# When is the small-angle formula for a turning Si–O–Si bridge good enough?

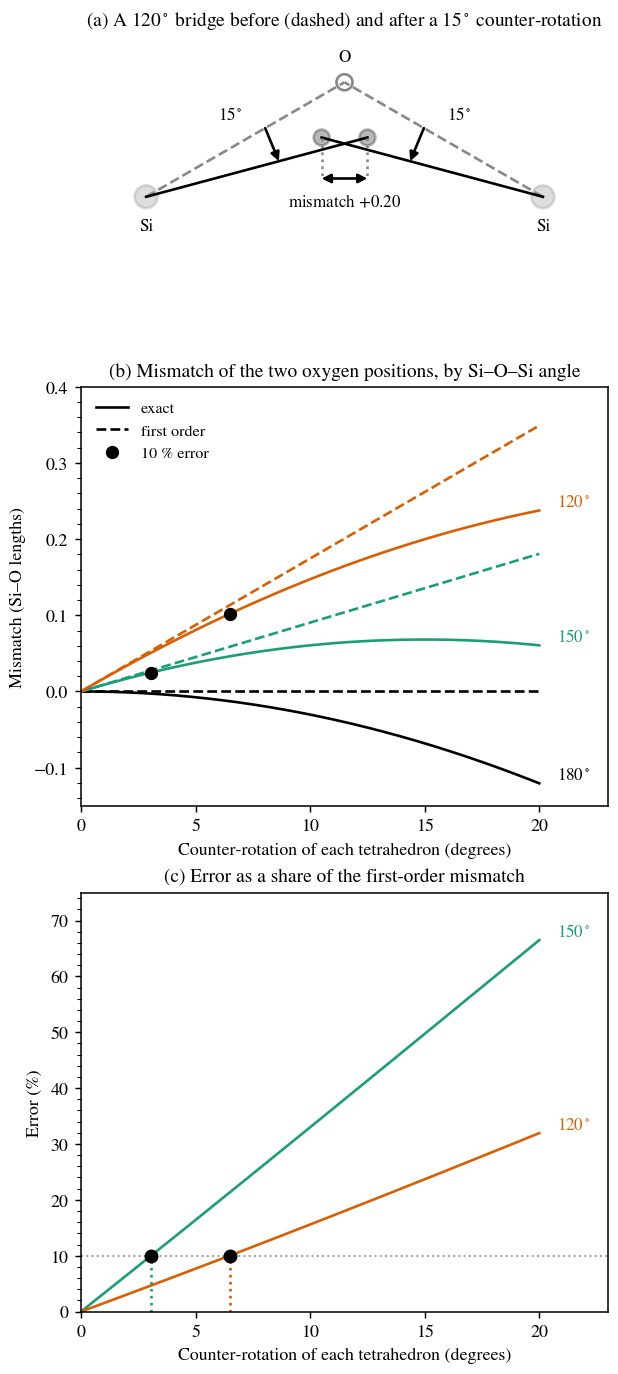

**Problem.** Two rigid SiO₄ tetrahedra share one oxygen. Their silicons stay fixed while the tetrahedra turn through equal angles $w$ in opposite senses, in the plane of the bridge. Each tetrahedron now puts the oxygen in a different place, as in panel (a). The mismatch $m$ is the separation of these places along the Si–Si line, in Si–O lengths. It is positive if they have crossed over and negative if they have moved apart.

A simple formula is

$$m_1=2w\sin\beta ,$$

with $w$ in radians and $\beta$ the angle between an unturned bond and the Si–Si line. Up to what $w$ is its error at most 10 % of $m_1$?

**Step 1: Measure the error.** In panel (b), go to 20° and measure the vertical gap between the dashed and solid curves of each colour. The mismatches differ greatly, but the three gaps are nearly equal.

**Step 2: Explain the gaps.** The exact mismatch is

$$m=2[\cos(\beta-w)-\cos\beta].$$

Expanding the first cosine, with $\sin w\approx w$ and $\cos w\approx1-w^2/2$, gives

$$m\approx2w\sin\beta-w^2\cos\beta .$$

The last term is the gap. For bridges of 120°, 150° and 180°, $\beta$ is 30°, 15° and 0°, so $\cos\beta$ only changes from 0.87 to 1. At 20°, $w^2=0.349^2\approx0.12$, which sets the size of the gaps you measured.

**Step 3: Find the range.** Dividing the gap by $m_1$ gives the error as a share:

$$\frac{w^2\cos\beta}{2w\sin\beta}=\frac{w}{2\tan\beta}\le0.10
\quad\Rightarrow\quad w\le0.20\tan\beta .$$

- 120° bridge: $w\le0.115$ rad, or 6.6°.
- 150° bridge: $w\le0.054$ rad, or 3.1°.

Check these against the exact limits by following the dotted verticals in panel (c) down to the axis. The straighter bridge has the shorter range because nearly the same error is compared with a smaller mismatch.

**Step 4: Treat the straight bridge separately.** At 180°, $m_1=0$, so a percentage error has no meaning. The black solid curve shows what the formula leaves out: the two oxygen positions move apart by about $w^2$. Here the tolerance must be a length. If 0.01 Si–O lengths is acceptable, then $w\le0.1$ rad, or about 5.7°.

**Answer.** For a 10 % tolerance, use the simple formula from 0° to about 6.5° for the 120° bridge, and to about 3° for the 150° bridge. For a straight bridge, choose an allowed mismatch $d$, in Si–O lengths, and keep $w$ below about $\sqrt d$ radians.